## Appendix: Delay added by bit-line resistance in far-end voltage sensing

A memory cell at one end of a uniform bit line draws a constant current, and a sense amplifier at the other end waits for a fixed voltage swing. This appendix derives the extra waiting time caused by the line resistance. It tends to $RC/6$ for large swings and stays below $RC/6$ for every finite swing, where $R$ and $C$ are the total resistance and capacitance of the line.

### 1. Premises and conventions

1. The resistance $R$ and the capacitance $C$ are constant and spread uniformly along the line. The capacitance connects the line to conductors at fixed potential. Inductance and leakage are set to zero.
2. The coordinate $x$ is the distance from the cell divided by the line length. The cell sits at $x=0$ and the sense amplifier at $x=1$.
3. For $t<0$ the whole line is at the precharge potential $V_0$. At $t=0$ the precharge source is disconnected and the cell begins to draw a current $I>0$, which does not depend on the line voltage.
4. The sense amplifier draws no current and adds no capacitance, so the far end is open. It responds, without delay of its own, when the potential there has fallen by a chosen swing $U>0$.

Let $V(x,t)$ be the line potential. The working variable is the voltage drop
$$u(x,t)=V_0-V(x,t),$$
which starts at zero and is positive when the line has been discharged. Let $i(x,t)$ be the current in the line, counted positive when it flows towards the cell, that is, towards smaller $x$.

The delay is defined by comparison with the same line at zero resistance. That line has one potential everywhere, so $C\,du/dt=I$ and $u=It/C$. It reaches the swing at
$$t_0=\frac{CU}{I}.$$
If the resistive line reaches the same swing at its far end at time $t_s$, the delay added by resistance is $D=t_s-t_0$.

### 2. Equation of the line

A slice of width $dx$ has resistance $R\,dx$ and capacitance $C\,dx$. Current towards smaller $x$ requires a higher potential at larger $x$, so Ohm's law gives
$$\frac{\partial V}{\partial x}=Ri,\qquad\text{hence}\qquad \frac{\partial u}{\partial x}=-Ri .$$

The slice receives $i(x+dx,t)$ and delivers $i(x,t)$. Conservation of charge therefore gives
$$C\frac{\partial V}{\partial t}=\frac{\partial i}{\partial x},\qquad\text{hence}\qquad C\frac{\partial u}{\partial t}=-\frac{\partial i}{\partial x}.$$

Inserting $i=-(1/R)\,\partial u/\partial x$ yields the diffusion equation
$$RC\,\frac{\partial u}{\partial t}=\frac{\partial^2u}{\partial x^2}.$$

The current is $I$ at the cell and zero at the open end:
$$\left.\frac{\partial u}{\partial x}\right|_{x=0}=-IR,\qquad \left.\frac{\partial u}{\partial x}\right|_{x=1}=0 .$$

With the dimensionless time and voltage
$$\tau=\frac{t}{RC},\qquad v=\frac{u}{IR},$$
the problem contains no parameters:
$$v_\tau=v_{xx},\qquad v_x(0,\tau)=-1,\qquad v_x(1,\tau)=0,\qquad v(x,0)=0. \tag{1}$$
Subscripts denote partial derivatives.

### 3. The late-time profile

Integrating the diffusion equation over the line gives
$$\frac{d}{d\tau}\int_0^1v\,dx=v_x(1,\tau)-v_x(0,\tau)=1 .$$
The integral vanishes at $\tau=0$, so
$$\int_0^1v(x,\tau)\,dx=\tau. \tag{2}$$
This is the charge balance: the average voltage drop is $It/C$, whatever the resistance.

Now seek a solution in which every point of the line falls at the same rate, $v=\tau+p(x)$. The equation and the end conditions in (1) require
$$p''=1,\qquad p'(0)=-1,\qquad p'(1)=0 .$$
Integrating $p''=1$ with $p'(1)=0$ gives $p'=x-1$, which also satisfies $p'(0)=-1$. A second integration gives
$$p(x)=\frac{(1-x)^2}{2}+c .$$
The constant $c$ is fixed by the charge balance (2), which demands $\int_0^1p\,dx=0$. Since $\int_0^1(1-x)^2/2\,dx=1/6$, it follows that $c=-1/6$ and
$$p(x)=\frac{(1-x)^2}{2}-\frac16 . \tag{3}$$

At the far end $p(1)=-1/6$. The number in the delay thus comes from the charge balance: the far end lags the line average by $IR/6$. At the cell $p(0)=1/3$, so the near end leads the average by $IR/3$. The two ends differ by $IR/2$, in agreement with a current $i=-(I)\,p'(x)=I(1-x)$ whose mean value is $I/2$.

### 4. The transient

The function $\tau+p(x)$ satisfies the equation and both end conditions, but it starts from $p(x)$ instead of zero. Write
$$v(x,\tau)=\tau+p(x)+r(x,\tau).$$
The remainder obeys
$$r_\tau=r_{xx},\qquad r_x(0,\tau)=r_x(1,\tau)=0,\qquad r(x,0)=-p(x).$$

The functions $\cos(n\pi x)\,e^{-n^2\pi^2\tau}$ with $n=1,2,\dots$ satisfy this equation and have zero slope at both ends. The initial profile is therefore expanded as
$$p(x)=\sum_{n=1}^{\infty}a_n\cos(n\pi x),\qquad a_n=2\int_0^1p(x)\cos(n\pi x)\,dx .$$
There is no constant term because the mean of $p$ is zero.

Integrating by parts once, with $\sin(n\pi x)=0$ at both ends,
$$\int_0^1p\cos(n\pi x)\,dx=-\frac1{n\pi}\int_0^1p'\sin(n\pi x)\,dx .$$
Integrating by parts again,
$$\int_0^1p'\sin(n\pi x)\,dx=\left[-\frac{p'\cos(n\pi x)}{n\pi}\right]_0^1+\frac1{n\pi}\int_0^1p''\cos(n\pi x)\,dx=-\frac1{n\pi}.$$
Here the bracket contributes $p'(0)/(n\pi)=-1/(n\pi)$, and the last integral vanishes because $p''=1$. Hence
$$a_n=\frac{2}{n^2\pi^2}. \tag{4}$$

The even periodic extension of $p$ is continuous and piecewise smooth, so its cosine series converges to $p$ at every point, including the ends. The full solution is
$$v(x,\tau)=\tau+\frac{(1-x)^2}{2}-\frac16-\frac{2}{\pi^2}\sum_{n=1}^{\infty}\frac{\cos(n\pi x)}{n^2}\,e^{-n^2\pi^2\tau}. \tag{5}$$
The sum converges uniformly for $\tau\ge0$, since its terms are bounded by $1/n^2$. The solution is therefore continuous at $\tau=0$. For $\tau$ above any positive value, the exponentials also make the differentiated series converge uniformly, which justifies differentiation term by term.

The solution is unique among functions that are continuous at $\tau=0$ and smooth for $\tau>0$. The difference $d$ of two such solutions has zero initial value and zero slope at both ends, so
$$\frac{d}{d\tau}\,\frac12\int_0^1d^2\,dx=\int_0^1d\,d_{xx}\,dx=-\int_0^1d_x^2\,dx\le0 .$$
A non-negative integral that starts at zero and cannot grow remains zero, and thus $d=0$.

### 5. Voltage at the sense amplifier

At $x=1$, $\cos(n\pi)=(-1)^n$, and (5) becomes
$$v(1,\tau)=\tau-\frac16+s(\tau),\qquad s(\tau)=\frac{2}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2\tau}. \tag{6}$$
In the original variables,
$$u(1,t)=\frac{It}{C}-\frac{IR}{6}+IR\,s\!\left(\frac{t}{RC}\right). \tag{7}$$

Three properties of $s$ are needed.

**Bounds.** For $\tau>0$ the series alternates in sign and its terms decrease strictly in magnitude. Its sum lies between zero and its first term:
$$0<s(\tau)<\frac{2}{\pi^2}\,e^{-\pi^2\tau}. \tag{8}$$

**Monotonic decay.** The derivative is
$$s'(\tau)=-2\sum_{n=1}^{\infty}(-1)^{n+1}e^{-n^2\pi^2\tau}<0,$$
by the same argument. Since $v(1,0)=0$, equation (6) gives $s(0)=1/6$. Thus $s$ falls strictly from $1/6$ to zero.

**A single crossing.** Put $q=e^{-\pi^2\tau}$, so that $0<q<1$ for $\tau>0$. The Jacobi triple product, valid for $|q|<1$, gives
$$v_\tau(1,\tau)=1+2\sum_{n=1}^{\infty}(-1)^nq^{n^2}=\prod_{m=1}^{\infty}\left(1-q^{2m}\right)\left(1-q^{2m-1}\right)^2>0 . \tag{9}$$
The far-end drop rises strictly from zero and grows without bound, so it passes each positive swing exactly once.

### 6. Check by Laplace transform

The constant $1/6$ and the transient can be confirmed by a route that uses neither the parabola nor the Fourier coefficients. Let $\hat v(x,\lambda)=\int_0^\infty v\,e^{-\lambda\tau}d\tau$ for $\lambda>0$. Problem (1) becomes
$$\hat v_{xx}=\lambda\hat v,\qquad \hat v_x(0,\lambda)=-\frac1\lambda,\qquad \hat v_x(1,\lambda)=0 .$$
The condition at $x=1$ selects $\hat v=A\cosh[\sqrt\lambda(1-x)]$. The condition at $x=0$ gives $A\sqrt\lambda\sinh\sqrt\lambda=1/\lambda$. At the far end,
$$\hat v(1,\lambda)=\frac{1}{\lambda\sqrt\lambda\,\sinh\sqrt\lambda}. \tag{10}$$

Because $\sqrt\lambda\sinh\sqrt\lambda=\lambda(1+\lambda/6+\dots)$, the expansion about $\lambda=0$ is
$$\hat v(1,\lambda)=\frac1{\lambda^2}-\frac1{6\lambda}+\dots$$
The singular terms are the transforms of $\tau$ and $-1/6$, in agreement with (6). The other poles lie at $\lambda=-n^2\pi^2$. There the derivative of $\sinh\sqrt\lambda$ is $\cosh\sqrt\lambda/(2\sqrt\lambda)$, and the residue of $\hat v(1,\lambda)\,e^{\lambda\tau}$ is
$$\frac{2e^{\lambda\tau}}{\lambda\cosh\sqrt\lambda}\bigg|_{\lambda=-n^2\pi^2}=\frac{2(-1)^{n+1}}{n^2\pi^2}\,e^{-n^2\pi^2\tau},$$
which is the $n$th term of $s(\tau)$.

### 7. The delay

Let $\eta=U/(IR)$ be the swing in units of $IR$, and let $\tau_s=t_s/(RC)$ be the crossing time. Setting $v(1,\tau_s)=\eta$ in (6) gives
$$\tau_s=\eta+\frac16-s(\tau_s).$$
The reference time is $t_0=CU/I=RC\,\eta$. Subtraction yields
$$D=t_s-t_0=RC\left[\frac16-s(\tau_s)\right]. \tag{11}$$

Since $0<s(\tau_s)<1/6$ for $\tau_s>0$,
$$0<D<\frac{RC}{6}. \tag{12}$$
A larger swing gives a later crossing and hence a smaller $s(\tau_s)$. The delay therefore increases with the swing and approaches
$$\boxed{D\to\frac{RC}{6}\qquad\text{for}\qquad \frac{U}{IR}\to\infty.}$$
This limit contains neither the cell current nor the swing.

The distance from the limit can be bounded without solving for $\tau_s$. Equation (12) implies $\tau_s>\eta$, and with (8)
$$0<\frac{RC}{6}-D<\frac{2RC}{\pi^2}\,e^{-\pi^2U/(IR)} . \tag{13}$$
Dividing by $RC/6$ shows that the delay differs from its limit by less than a fraction $\varepsilon$ of that limit if
$$U\ge\frac{IR}{\pi^2}\ln\frac{12}{\pi^2\varepsilon},\qquad 0<\varepsilon<1. \tag{14}$$

### 8. Numerical illustration

Consider a local bit line with $C=$ 50 fF and $R=$ 2000 Ω. The model cell has an assumed current of 20 µA, and the sense amplifier has an assumed swing of 100 mV.

- The time constant is $RC=$ 100 ps, and the limiting delay is $RC/6=$ 16.7 ps.
- The line without resistance reaches the swing after $CU/I=$ 250 ps.
- The voltage scale is $IR=$ 40 mV, so $U/(IR)=$ 2.50. The late-time lag of the far end behind the line average is $IR/6=$ 6.67 mV.
- For a tolerance of 1 % on the delay, condition (14) requires a swing of at least 19.5 mV. The assumed swing satisfies it.
- By (13), the delay falls short of $RC/6$ by less than 3.9 × 10⁻¹⁰ ps.

Solving $v(1,\tau_s)=\eta$ with the transient included gives a crossing time of 266.7 ps. The delay added by resistance is
$$D=t_s-t_0=$$
16.7 ps, which is 6.67 % of the sensing time of the line without resistance.

Equation (11), which gives the delay from the crossing time, is plotted against the swing $U$ together with the lower bound from (13), for $R=$ 2000 Ω, $C=$ 50 fF and $I=$ 20 µA. The delay rises with the swing towards $RC/6$ and stays above the bound. At the marked swing of 19.5 mV the bound itself is within 1 % of the limit, and the delay is closer still.

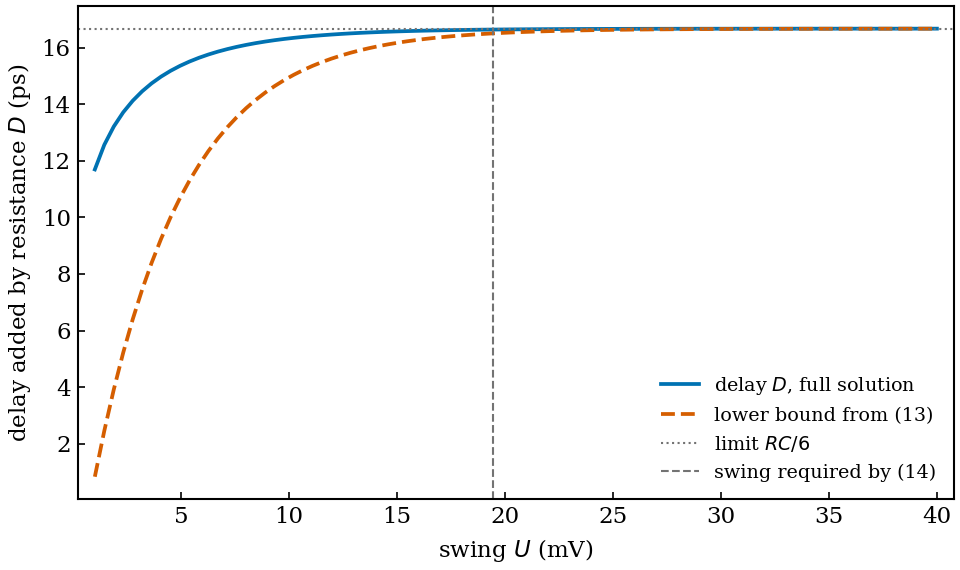

